COMPRESSIBILITY MATRIX OF A MULTICOMPONENT FERMI LIQUID
A self-study guide with two small cells

Cover the text below each "Predict" and commit to an answer before reading on.

1. The general statement

Let a Fermi liquid at zero temperature have components a = 1, 2, …, such as the two spins of a polarised liquid or the valleys of a two-dimensional semiconductor channel. The Fermi surfaces are isotropic and each component has its own density nₐ and chemical potential μₐ. Write Nₐ for the density of quasiparticle states of component a at its Fermi level, per energy and area, and f_ab for the angular average of the Landau interaction (often written f₀^ab).

Change the densities uniformly by δn_b. The quasiparticle energies at Fermi surface a shift by Σ_b f_ab δn_b. New states are filled only as far as μₐ rises beyond this shift:

δnₐ = Nₐ (δμₐ − Σ_b f_ab δn_b).

Predict: what matrix links δμ to δn?

Divide by Nₐ and collect terms:

K_ab = ∂μₐ/∂n_b = δ_ab/Nₐ + f_ab.

K is the inverse compressibility matrix, and K⁻¹ gives the density responses ∂nₐ/∂μ_b. K is symmetric, being the second derivative of the energy density.

Now let one half of the area gain δn and the other half lose it. The terms linear in δn cancel, and to second order the mean energy density changes by ½ Σ_ab δnₐ K_ab δn_b. Stability requires this to be positive for every nonzero δn. For two components, complete the square:

K₁₁(δn₁ + K₁₂δn₂/K₁₁)² + (K₂₂ − K₁₂²/K₁₁) δn₂² > 0.

So two conditions are needed:

1/N₁ + f₁₁ > 0 and (1/N₁ + f₁₁)(1/N₂ + f₂₂) > f₁₂².

The second condition alone would admit a matrix with two negative eigenvalues.

2. A model small enough to count

Take a model channel with two valley species, each with one spin direction. A cell of area A holds M₁ and M₂ electrons. Species a has the levels (j − ½)Δₐ, with j = 1, 2, …. Each pair within species a costs uₐₐ, and each pair across species costs u₁₂. These couplings contain all the interaction energy of a cell, charging included.

The Hamiltonian depends on occupation numbers alone, so every filling is an eigenstate. The interaction depends only on M₁ and M₂, so the ground state at fixed M₁ and M₂ fills the lowest levels.

Predict: what is the sum of the lowest M levels?

It is M²Δ/2, for every whole number M. The ground-state energy is therefore

E = ½Δ₁M₁² + ½Δ₂M₂² + ½u₁₁M₁(M₁ − 1) + ½u₂₂M₂(M₂ − 1) + u₁₂M₁M₂.

Its second differences are

E(M₁+1, M₂) − 2E(M₁, M₂) + E(M₁−1, M₂) = Δ₁ + u₁₁,
E(M₁+1, M₂+1) − E(M₁+1, M₂) − E(M₁, M₂+1) + E(M₁, M₂) = u₁₂.

They do not depend on the populations. Call the resulting matrix C, with C_ab = Δₐδ_ab + u_ab. Setting Nₐ = 1/(AΔₐ) and f_ab = A u_ab gives A C_ab = δ_ab/Nₐ + f_ab. This is the Landau matrix K, obtained by counting a few electrons.

3. The phase-separation boundary

Use these assumed model parameters: Δ₁ = 0.6 meV, Δ₂ = 0.2 meV, u₁₁ = 0.3 meV, u₂₂ = 0.2 meV and A = 2500 nm². Then C₁₁ = 0.900 meV and C₂₂ = 0.400 meV. Both are positive, so the boundary lies at |u₁₂| = u*, where

u* = √(C₁₁C₂₂) = 0.600 meV.

In Landau's variables this is |f₁₂| = 1500 meV nm².

Take two such cells, each holding M₁ = 2 and M₂ = 3. Electrons may move between the cells but keep their species, and no energy couples the cells. Exchange two electrons of species 1 for three of species 2. The cells now hold (4, 0) and (0, 6), which is complete separation.

Predict: what does this exchange cost?

W = E(4, 0) + E(0, 6) − 2E(2, 3) = 4C₁₁ + 9C₂₂ − 12u₁₂.

With the parameters above, 4C₁₁ + 9C₂₂ = 12u*, so W = 12(u* − u₁₂). Two assumed values of u₁₂ lie on either side of the boundary:

u₁₂ = 0.5 meV: W = 1.20 meV, separation costs energy.
u₁₂ = 0.7 meV: W = −1.20 meV, separation releases energy.

The exchange changes sign at the general boundary because (2, −3) is the zero-eigenvalue direction of C there.

Predict: what happens if u₁₂ is negative?

The change to test now gathers both species in the same cell. Going from two cells (2, 3) to (4, 6) and (0, 0) costs 4C₁₁ + 9C₂₂ + 12u₁₂ = 12(u* + u₁₂). This turns negative below u₁₂ = −u*. The determinant contains f₁₂², so it gives the same threshold for either sign, while the sign selects separation or joint clustering.

4. Equivalent spins and valleys

Now let g components share one density of states N₁, one coupling f_intra within a component and one coupling f_inter for every pair of different components. With δn = Σₐ δnₐ, the Landau relation reads

(1/N₁ + f_intra − f_inter) δnₐ + f_inter δn = δμₐ.

Predict: which combination responds to a common shift δμ?

Sum over all components. The right side becomes g δμ, so

δn/δμ = g N₁ / (1 + N₁[f_intra + (g − 1) f_inter]).

If instead the δμₐ sum to zero, and the density denominator is nonzero, then δn = 0 and

δnₐ/δμₐ = N₁ / (1 + N₁[f_intra − f_inter]).

All g − 1 independent imbalances, whether of spin, valley or both, share this denominator.

For two spins in each of two valleys, g = 4. Return to the cell model with a second assumed set: Δ = 0.4 meV, u_intra = 0.1 meV and u_inter = 0.3 meV, with the same area A. The matrix C has two distinct eigenvalues:

density: Δ + u_intra + 3u_inter = 1.40 meV, once;
imbalance: Δ + u_intra − u_inter = 0.200 meV, three times.

Both can be read from a few electrons. Start with one electron in each component.

Imbalance: convert one electron into another component. It must enter the second level, which costs Δ. One intra-component pair is gained and one inter-component pair is lost. The total is Δ + u_intra − u_inter, the imbalance eigenvalue.

Density: take two such cells and move all electrons into one of them. The cost is 4(Δ + u_intra + 3u_inter) = 5.60 meV, four times the density eigenvalue.

Predict: do repulsive couplings reduce both responses?

Compare each response with its value at zero coupling:

density response: factor 0.286;
imbalance response: factor 2.

Here the repulsion makes the liquid stiffer against compression and softer against polarisation. The density response is δn/δμ = 0.00114 per meV and nm².

Since Δ + u_intra is positive, both eigenvalues are positive when

−(Δ + u_intra)/3 < u_inter < Δ + u_intra,

that is, between −0.167 meV and 0.500 meV. At the upper end all spin and valley imbalances soften together. At the lower end the total density softens.

How do the two responses change as u_inter moves between these limits? The plot shows each response relative to its value at zero coupling, with Δ = 0.4 meV and u_intra = 0.1 meV held fixed. The density response rises steeply towards the lower limit and the imbalance response towards the upper one, and the two curves cross at u_inter = 0.

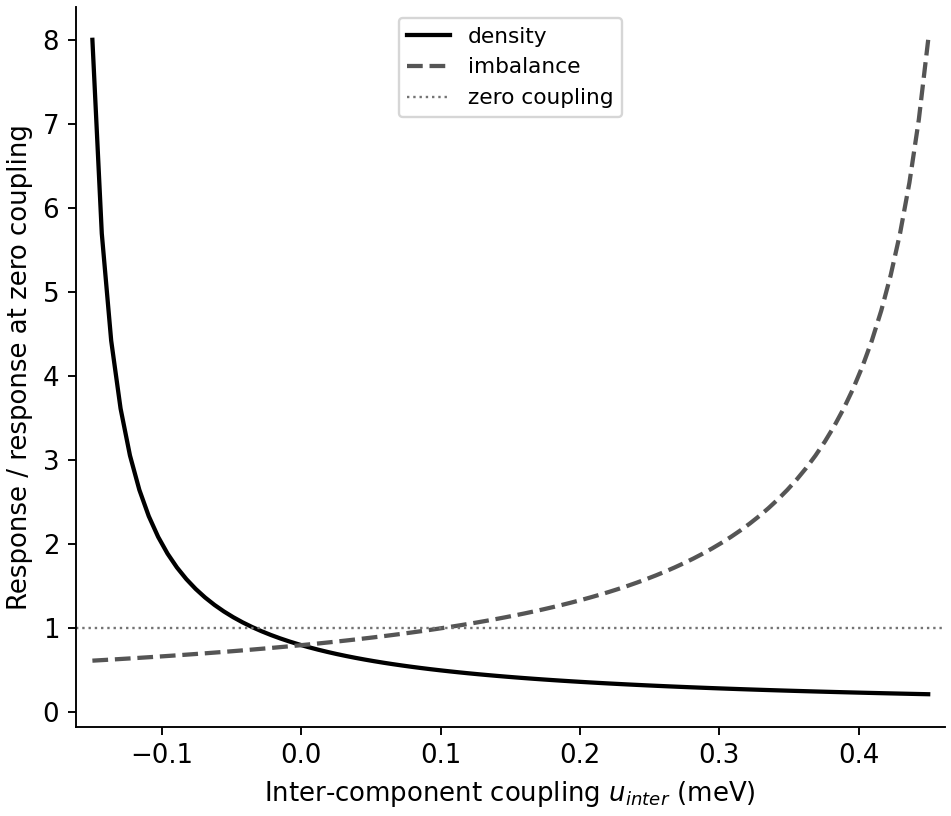

5. Model and general statement side by side

Δₐ in the cell ↔ 1/(A Nₐ) in the liquid
u_ab in the cell ↔ f_ab/A in the liquid
second differences of E ↔ K_ab/A
cost W of an exchange between cells ↔ sign of Σ_ab δnₐ K_ab δn_b
cost of converting one electron ↔ (1 + N₁[f_intra − f_inter])/(A N₁)